## Depth offset from the initial erosion-rate transient

A $\mathrm{Cs^+}$ beam erodes a Ge target that contains a P implant. The surface lies at depth $z(t)$ below its original position, and the signal recorded at time $t$ is assigned to that depth. The erosion rate relaxes from $v_0\ge 0$ to $v_\infty>0$ with time constant $\tau$:

$$v(t)=v_\infty+(v_0-v_\infty)e^{-t/\tau}.$$

Integration from $z(0)=0$ gives

$$z(t)=v_\infty t+s\left(1-e^{-t/\tau}\right),\qquad s=(v_0-v_\infty)\tau .$$

For $t\gg\tau$ the depth is $v_\infty t+s$, a straight line displaced by the offset $s$.

Sputtering stops at time $T$, and the final crater depth is $Z=z(T)$. The linear scale is $z_{\rm lin}(t)=Zt/T$. Its error is defined as true depth minus assigned depth, $E=z-z_{\rm lin}$, so a positive $E$ means that the scale reads too shallow.

### Dimensional analysis

The error depends on $t$, $T$, $\tau$, $v_0$ and $v_\infty$. These five quantities and $E$ contain two dimensions, length and time, which leaves four dimensionless groups:

$$\frac{E}{v_\infty\tau},\qquad \theta=\frac t\tau,\qquad \Theta=\frac T\tau,\qquad r=\frac{v_0}{v_\infty}.$$

Linearity removes one more. $E$ is linear in the function $v(t)$, and a constant rate gives $E=0$. The transient part therefore supplies the whole error, and its amplitude factors out:

$$\frac Es=g(\theta,\Theta)=1-e^{-\theta}-\frac{\theta}{\Theta}\left(1-e^{-\Theta}\right).$$

The function $g$ vanishes at $\theta=0$ and $\theta=\Theta$, and $\partial^2g/\partial\theta^2=-e^{-\theta}<0$. Hence $g>0$ between these points, and $E$ has the sign of $s$ throughout the profile.

The beam flux $J$ enters through two further premises: the rates are $v_0=w_0J$ and $v_\infty=w_\infty J$, with fixed volumes $w_0,w_\infty$ removed per incident ion, and the transient ends after a fixed characteristic fluence $\Phi$, so $\tau=\Phi/J$. Then

$$s=(w_0-w_\infty)\Phi .$$

The flux cancels. At fixed total fluence $JT$, the ratio $\Theta=JT/\Phi$ is fixed too, so a change of flux leaves $E$ unchanged at equal $t/T$.

### Early and late times

For $\theta\ll1$, expansion of the exponential gives

$$z=v_0t-\frac{(v_0-v_\infty)t^2}{2\tau}+\dots,\qquad
g=\theta\left[1-\frac{1-e^{-\Theta}}{\Theta}\right]-\frac{\theta^2}{2}+\dots$$

The leading early line $v_0t$ meets the late line $v_\infty t+s$ at $t=\tau$ for every $r\ne1$. This is the crossover in time.

For the late regime, write $x=t/T=\theta/\Theta$. Rearrangement without approximation gives

$$E=s\left[1-x-\left(e^{-\theta}-xe^{-\Theta}\right)\right].$$

Once the transient is over, $\theta\gg1$, this becomes

$$\boxed{E\simeq s\left(1-\frac tT\right)}$$

The omitted bracket lies between 0 and $e^{-\theta}$. A tolerance $\varepsilon|s|$ is therefore met for $t\ge\tau\ln(1/\varepsilon)$. At the crater bottom both $1-x$ and the omitted bracket vanish, and their ratio has the limit

$$\lim_{x\to1}\frac{e^{-\Theta x}-xe^{-\Theta}}{1-x}=(1+\Theta)e^{-\Theta}.$$

The relative correction thus stays small there when $\Theta\gg1$.

Because $t/T=z_{\rm lin}/Z$, the late result corrects an assigned depth directly:

$$z\simeq z_{\rm lin}+s\left(1-\frac{z_{\rm lin}}{Z}\right).$$

Late depth intervals are also rescaled. In a time $\Delta t$ the surface recedes by $v_\infty\Delta t$, while the scale assigns $Z\Delta t/T$. The ratio of assigned to true width is

$$\frac{Z}{v_\infty T}=1+(r-1)\frac{1-e^{-\Theta}}{\Theta}.$$

### Short and long craters

For $\Theta\ll1$ the whole crater lies inside the transient. Expansion at fixed $x$ gives

$$g=\frac{\Theta^2}{2}x(1-x)\left[1-\frac{\Theta(1+x)}{3}+\dots\right].$$

The leading error is $(v_0-v_\infty)T^2x(1-x)/(2\tau)$. It grows as $T^2$, and $s$ no longer sets it alone.

The largest error follows from $\partial g/\partial\theta=0$. With $q=(1-e^{-\Theta})/\Theta$, this condition is $e^{-\theta_*}=q$, so

$$\theta_*=\ln\frac1q,\qquad g_{\max}=1-q+q\ln q .$$

The two limits are

$$\Theta\ll1:\quad \frac{\theta_*}{\Theta}=\frac12-\frac{\Theta}{24}+\dots,\qquad g_{\max}=\frac{\Theta^2}{8}\left(1-\frac\Theta2+\dots\right),$$

$$\Theta\gg1:\quad \theta_*\simeq\ln\Theta,\qquad g_{\max}\simeq1-\frac{1+\ln\Theta}{\Theta}.$$

In a long crater the maximum moves towards the surface as a fraction of $T$, since $\theta_*/\Theta\simeq(\ln\Theta)/\Theta$, and its height approaches $|s|$. The leading forms $\Theta^2/8$ and 1 intersect at $\Theta_c=2\sqrt2$. At this crossover the full expression gives $g_{\max}=$ 0.301.

### Small and large rate ratios

The offset is $s=(r-1)v_\infty\tau$. Its regimes at fixed $\tau$ are:

- **$r\to1$:** $s$ vanishes linearly in $r-1$.
- **$r\gg1$:** $s=v_0\tau(1-1/r)$, so the initial rate sets the offset.
- **$r\ll1$:** $s=-v_\infty\tau(1-r)$. The late depth approaches $v_\infty(t-\tau)$, which is a delay by $\tau$.

The relative error in the late regime, with $a=r-1$, is

$$\frac Ez\simeq\frac{a(1-x)}{\theta+a}.$$

For $\theta\gg|a|$ and fixed $x$ it becomes $(1-x)(a/\theta)(1-a/\theta+\dots)$. If $a\gg1$, there is also a range $1\ll\theta\ll a$, in which it is $(1-x)(1-\theta/a+\dots)$. The crossover lies at $\theta=a$, where the steady erosion $v_\infty t$ equals the offset $s$.

### Numbers for a P implant in Ge

Consider a model Ge target under $\mathrm{Cs^+}$ with assumed rates $v_0=$ 0.8 nm/s and $v_\infty=$ 0.4 nm/s and an assumed time constant $\tau=$ 5 s. The results below belong to this model. The offset is $s=$ 2 nm, and $r=$ 2.

Sputtering for $T=$ 300 s gives a crater depth $Z=$ 122 nm. The P peak is recorded at $t=$ 50 s. For a tolerance $\varepsilon=$ 0.01, the late form holds from 23.0 s onward, so it applies to this peak.

| Quantity at the P peak | Value |
|---|---:|
| True depth $z$ | 22.0 nm |
| Assigned depth $z_{\rm lin}$ | 20.3 nm |
| Error $E$, full expression | 1.67 nm |
| Error $s(1-t/T)$ | 1.67 nm |
| Relative error $E/z$ | 7.58 % |

The positive error places the assigned peak too close to the surface. The scale also multiplies late widths by 1.017.

Changing $T$ alone moves the model through the crater regimes. The last column uses $|s|(\Theta^2/8)(1-\Theta/2)$ in the first row and $|s|[1-(1+\ln\Theta)/\Theta]$ in the other two.

| $T$ (s) | $\Theta$ | Time of largest error (s) | Largest error (nm) | Limiting form (nm) |
|---:|---:|---:|---:|---:|
| 1 | 0.200 | 0.492 | 0.00906 | 0.00900 |
| 15 | 3 | 5.75 | 0.638 | 0.601 |
| 300 | 60 | 20.5 | 1.83 | 1.83 |

The crossover $\Theta_c$ corresponds to $T=$ 14.1 s. The first crater lies below it, and the other two lie above it. For the longest crater, the largest error occurs before the P peak is reached, and the error then decreases towards zero at the crater bottom.

The step from the full error to the late form $s(1-t/T)$ is shown for the crater with $T=$ 300 s, where both are plotted against $t$ at fixed $v_0=$ 0.8 nm/s, $v_\infty=$ 0.4 nm/s and $\tau=$ 5 s. The full error starts from zero, while the late form starts from $s$. The two curves merge before the P peak at 50 s and then fall together along a straight line to zero at the crater bottom.

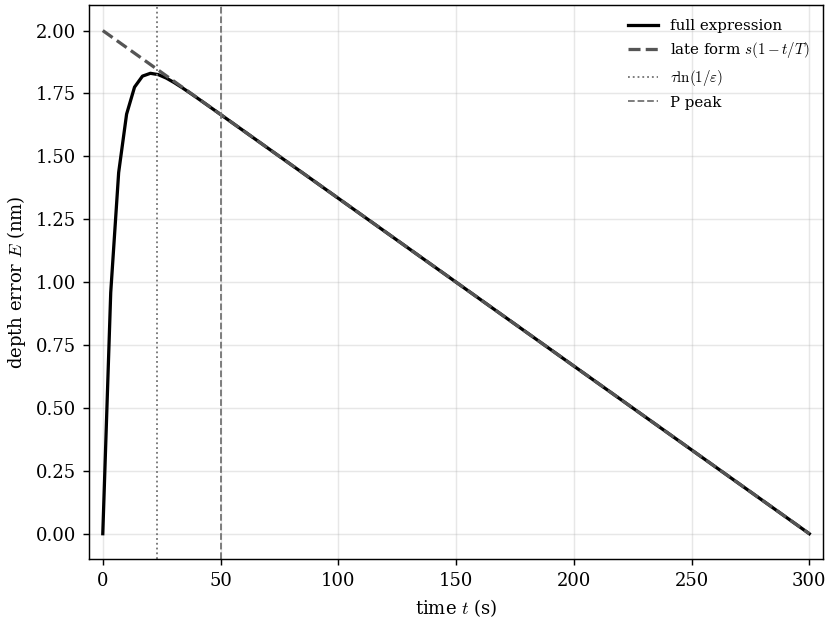

